# Smallest model for the adiabatic surface of an oxide trap near a metal gate?

**Question**

I am looking at an electron trap in a gate oxide, a distance $d$ from a metal gate. The trap holds zero or one electron, spin is left out, and the oxide around it distorts along one coordinate $q$. For a metal with a wide, flat band at $T=0$ I have the Anderson–Newns–Schmickler surface

$$E(q)=\lambda q^2+x\,n+\frac{\Delta}{2\pi}\ln\frac{x^2+\Delta^2}{W^2},\qquad n=\frac1\pi\,\mathrm{arccot}\frac{x}{\Delta},\qquad x(q)=\lambda+e\eta-2\lambda q .$$

Its stationary points are supposed to obey $q=n(q)$, and the Marcus parabolas are supposed to return for $\Delta\to0$. Is there a model small enough to solve by hand in which I can see both, and what does it say about moving the trap away from the gate?

---

**Answer**

Two orbitals are enough: the trap level and one metal orbital at the Fermi level. The condition $q=n(q)$ and the Marcus limit come out as in the wide band. The occupation function $n(x)$ differs, and with it the dependence of the barrier on distance.

## Conventions

- Energies are measured from the Fermi level, and $e>0$.
- $q=0$ is the relaxed lattice around the empty trap and $q=1$ the relaxed lattice around the filled one. The distortion costs the free energy $\lambda q^2$, with $\lambda>0$.
- $e\eta$ is the energy of the filled, relaxed trap minus that of the empty, relaxed trap, both without coupling to the metal. A positive $\eta$ disfavours filling.
- The electrons are in their ground state at each fixed $q$, with the states below the Fermi level filled.
- The arccotangent runs from $0$ to $\pi$, so $n=\frac12-\frac1\pi\arctan(x/\Delta)$.
- $W$ is a fixed energy that makes the logarithm's argument a pure number. It adds a term independent of $q$.

## Why $q=n$ holds in both models

The trap enters the electronic Hamiltonian as $x\,c^\dagger c$. With the rest of that Hamiltonian independent of $q$, the Hellmann–Feynman theorem gives $dE_{\rm el}/dx=n$. Since $dx/dq=-2\lambda$,

$$\frac{dE}{dq}=2\lambda q-2\lambda n=2\lambda\,(q-n).$$

The stationary points therefore obey $q=n(q)$, whatever the metal's spectrum.

## The two-orbital model

Let the trap couple to the metal orbital with a real matrix element $V>0$:

$$H=\begin{pmatrix}x&V\\V&0\end{pmatrix},\qquad \varepsilon_\pm=\frac x2\pm\sqrt{\frac{x^2}{4}+V^2} .$$

The product of the eigenvalues is $-V^2$, so one lies below the Fermi level and one above. One electron is present at every $q$, and

$$E(q)=\lambda q^2+\frac x2-\sqrt{\frac{x^2}{4}+V^2},\qquad n=\frac{d\varepsilon_-}{dx}=\frac12-\frac{x}{4\sqrt{x^2/4+V^2}} .$$

The electronic part can be split in the same way as in your formula:

$$\varepsilon_-=x\,n-2\sqrt{n(1-n)}\,V .$$

The first term is the energy of the charge on the trap, the second the energy of hybridisation. In the wide band the logarithm takes the place of the second term.

**Marcus limit.** For $V\to0$ the electronic energy becomes $\min(x,0)$. Hence

$$E(q)\to\min\left[\lambda q^2,\ \lambda(q-1)^2+e\eta\right],$$

which is the lower envelope of the two Marcus parabolas.

**Minima and barrier at $\eta=0$.** Put $y=2q-1$, so that $x=-\lambda y$. Then $q=n$ reads

$$y=\frac{\lambda y}{2\sqrt{\lambda^2y^2/4+V^2}} .$$

One solution is $y=0$. For $V<\lambda/2$ there are two more, at which the root equals $\lambda/2$:

$$q_\pm=\frac12\pm\sqrt{\frac14-\frac{V^2}{\lambda^2}} .$$

Inserting them gives $E(q_\pm)=-V^2/\lambda$, while $E(1/2)=\lambda/4-V$. The barrier is the difference,

$$B_2=\frac1\lambda\left(\frac\lambda2-V\right)^2 .$$

**With bias.** Solve $n(x)=q$ for $x$ and insert the definition of $x$. The bias at which a chosen $q$ is stationary is

$$e\eta=(1-2q)\left[\frac{V}{\sqrt{q(1-q)}}-\lambda\right].$$

The right side falls from $+\infty$ at $q\to0$ to $-\infty$ at $q\to1$. For $V<\lambda/2$ it rises in between, with turning points at $q(1-q)=(V/4\lambda)^{2/3}$. A bias between the two turning values has three solutions $q$. Because $dE/dq$ is negative at $q=0$ and positive at $q=1$, these are a minimum, a maximum and a minimum. Evaluating the turning values gives the condition for two minima:

$$\left|\frac{e\eta}{2}\right|^{2/3}+V^{2/3}<\left(\frac\lambda2\right)^{2/3}.$$

## The wide band, by the same steps

Now spread the metal's single state over a continuum. In the two-orbital model the coupling-weighted density of metal states is $V^2\delta(\varepsilon)$. Replace it by

$$\sum_k|V_k|^2\,\delta(\varepsilon-\varepsilon_k)=\rho V^2$$

at all energies, with constant $\rho$. Taking the band edges to infinity symmetrically, the self-energy of the trap is $-i\Delta$ with $\Delta=\pi\rho V^2$. The trap's density of states is a Lorentzian around $x$, and

$$n=\frac1\pi\int_{-\infty}^{0}\frac{\Delta\,d\varepsilon}{(\varepsilon-x)^2+\Delta^2}=\frac1\pi\,\mathrm{arccot}\frac x\Delta .$$

Integrating $dE_{\rm el}/dx=n$ over $x$ gives the last two terms of your $E(q)$, up to a term independent of $q$. For $\Delta\to0$ the logarithmic term vanishes and $x\,n\to\min(x,0)$, so the same envelope of parabolas returns.

At $\eta=0$ the condition $q=n$ becomes

$$y=\frac2\pi\arctan\frac{\lambda y}{\Delta}.$$

The arctangent is concave for $y>0$, so there is one positive solution if its initial slope exceeds 1, that is, if $\Delta<2\lambda/\pi$. With this $y$,

$$B_\infty=\frac{\lambda y^2}{4}-\frac{\Delta}{2\pi}\ln\left(1+\frac{\lambda^2y^2}{\Delta^2}\right).$$

The stationary bias is now $e\eta=\Delta\cot(\pi q)-\lambda(1-2q)$. Its turning points satisfy $\sin^2(\pi q)=\pi\Delta/2\lambda$. With $q_s<1/2$ the lower one, two minima exist for

$$|e\eta|<\lambda(1-2q_s)-\Delta\cot(\pi q_s).$$

Here is the comparison at a glance:

| Feature | Two orbitals | Wide band |
|---|---|---|
| Stationary points | $q=n(q)$ | $q=n(q)$ |
| Limit of zero coupling | lower Marcus envelope | lower Marcus envelope |
| Two minima at $\eta=0$ | $V<\lambda/2$ | $\Delta<2\lambda/\pi$ |
| Minima at $\eta=0$ | closed form | root of one equation |

## Moving the trap away from the gate

Take a model trap with an assumed $\lambda$ of 1.0 eV, and let the matrix element fall off as

$$V(d)=V_0\,e^{-\kappa(d-d_0)},\qquad d\ge d_0 .$$

The assumed parameters are $V_0$ = 0.8 eV at $d_0$ = 0.3 nm, $\kappa$ = 5 nm⁻¹ and $\rho$ = 0.4 eV⁻¹. Both $\lambda$ and $\eta$ are held independent of $d$. The width then falls off twice as fast in the exponent, $\Delta\propto e^{-2\kappa d}$.

At $\eta=0$ the second minimum appears beyond

$$d_2=d_0+\frac1\kappa\ln\frac{V_0}{\lambda/2},\qquad d_\infty=d_0+\frac1\kappa\ln\left(\pi V_0\sqrt{\frac{\rho}{2\lambda}}\right).$$

These distances are 0.394 nm for two orbitals and 0.323 nm for the wide band. Between them the wide-band surface has two minima and the two-orbital surface has one.

Farther out both models have a barrier at $\eta=0$:

| $d$ (nm) | $V$ (meV) | $\Delta$ (meV) | $B_2$ (meV) | $B_\infty$ (meV) |
|---|---|---|---|---|
| 0.5 | 294 | 109 | 42.3 | 140 |
| 0.7 | 108 | 14.7 | 153 | 226 |
| 0.9 | 39.8 | 1.99 | 212 | 245 |

Both columns rise towards the Marcus value $\lambda/4$ = 250 meV, the energy at which the two parabolas cross. The wide-band barrier is the larger one in each row.

The wide-band barrier comes close to the Marcus value at a shorter distance than the two-orbital barrier does. The figure shows both against $d$ at $\eta=0$, with $\lambda$ = 1.0 eV and $V_0$, $d_0$, $\kappa$ and $\rho$ as assumed above. Up to $d_2$ = 0.394 nm the two-orbital surface has a single minimum, and its barrier is drawn as zero.

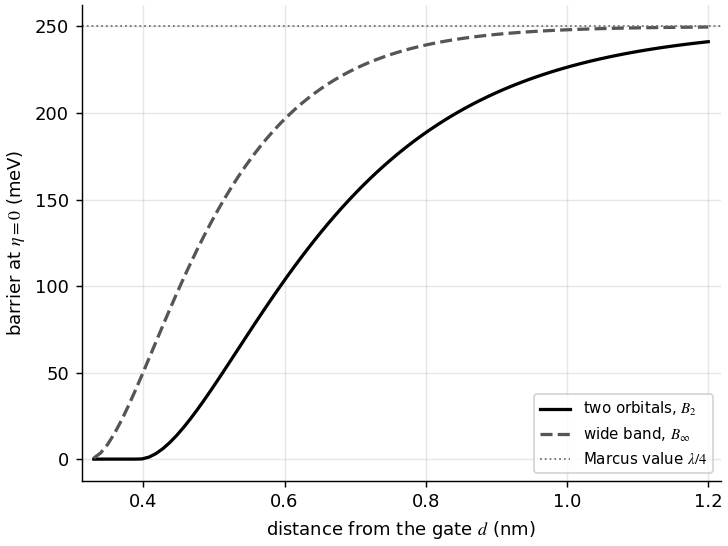

The formulas show how the two approaches differ. For two orbitals the barrier is lowered by

$$\frac\lambda4-B_2=V-\frac{V^2}{\lambda}.$$

For the wide band at small $\Delta$, the solution is $y\simeq1-2\Delta/(\pi\lambda)$, and

$$\frac\lambda4-B_\infty\simeq\frac\Delta\pi\left(1+\ln\frac\lambda\Delta\right).$$

At large distance the first lowering decays as $e^{-\kappa d}$. The second decays as $e^{-2\kappa d}$ times a factor linear in $d$. A sharp metal orbital stays resonant with the trap at the crossing point, which gives a splitting linear in $V$. A continuum enters through $\Delta\propto V^2$.

The minima shift as well. At $d$ = 0.5 nm the nearly empty trap carries $n=q$ = 0.0958 electrons in the two-orbital model and 0.0373 in the wide band.

**A biased example.** Let $e\eta$ = 0.2 eV at $d$ = 0.5 nm. Two minima require $|e\eta|$ below 0.162 eV for two orbitals and below 0.489 eV for the wide band. The two-orbital surface therefore has a single minimum, while the wide-band surface still has two. In the two-orbital model the second minimum returns beyond $d$ = 0.520 nm.

So the two-orbital model reproduces the stationarity condition and the Marcus limit of the general statement in closed form. To get the wide-band dependence on distance, replace its $n(x)$ by the arccotangent and keep the rest of the argument.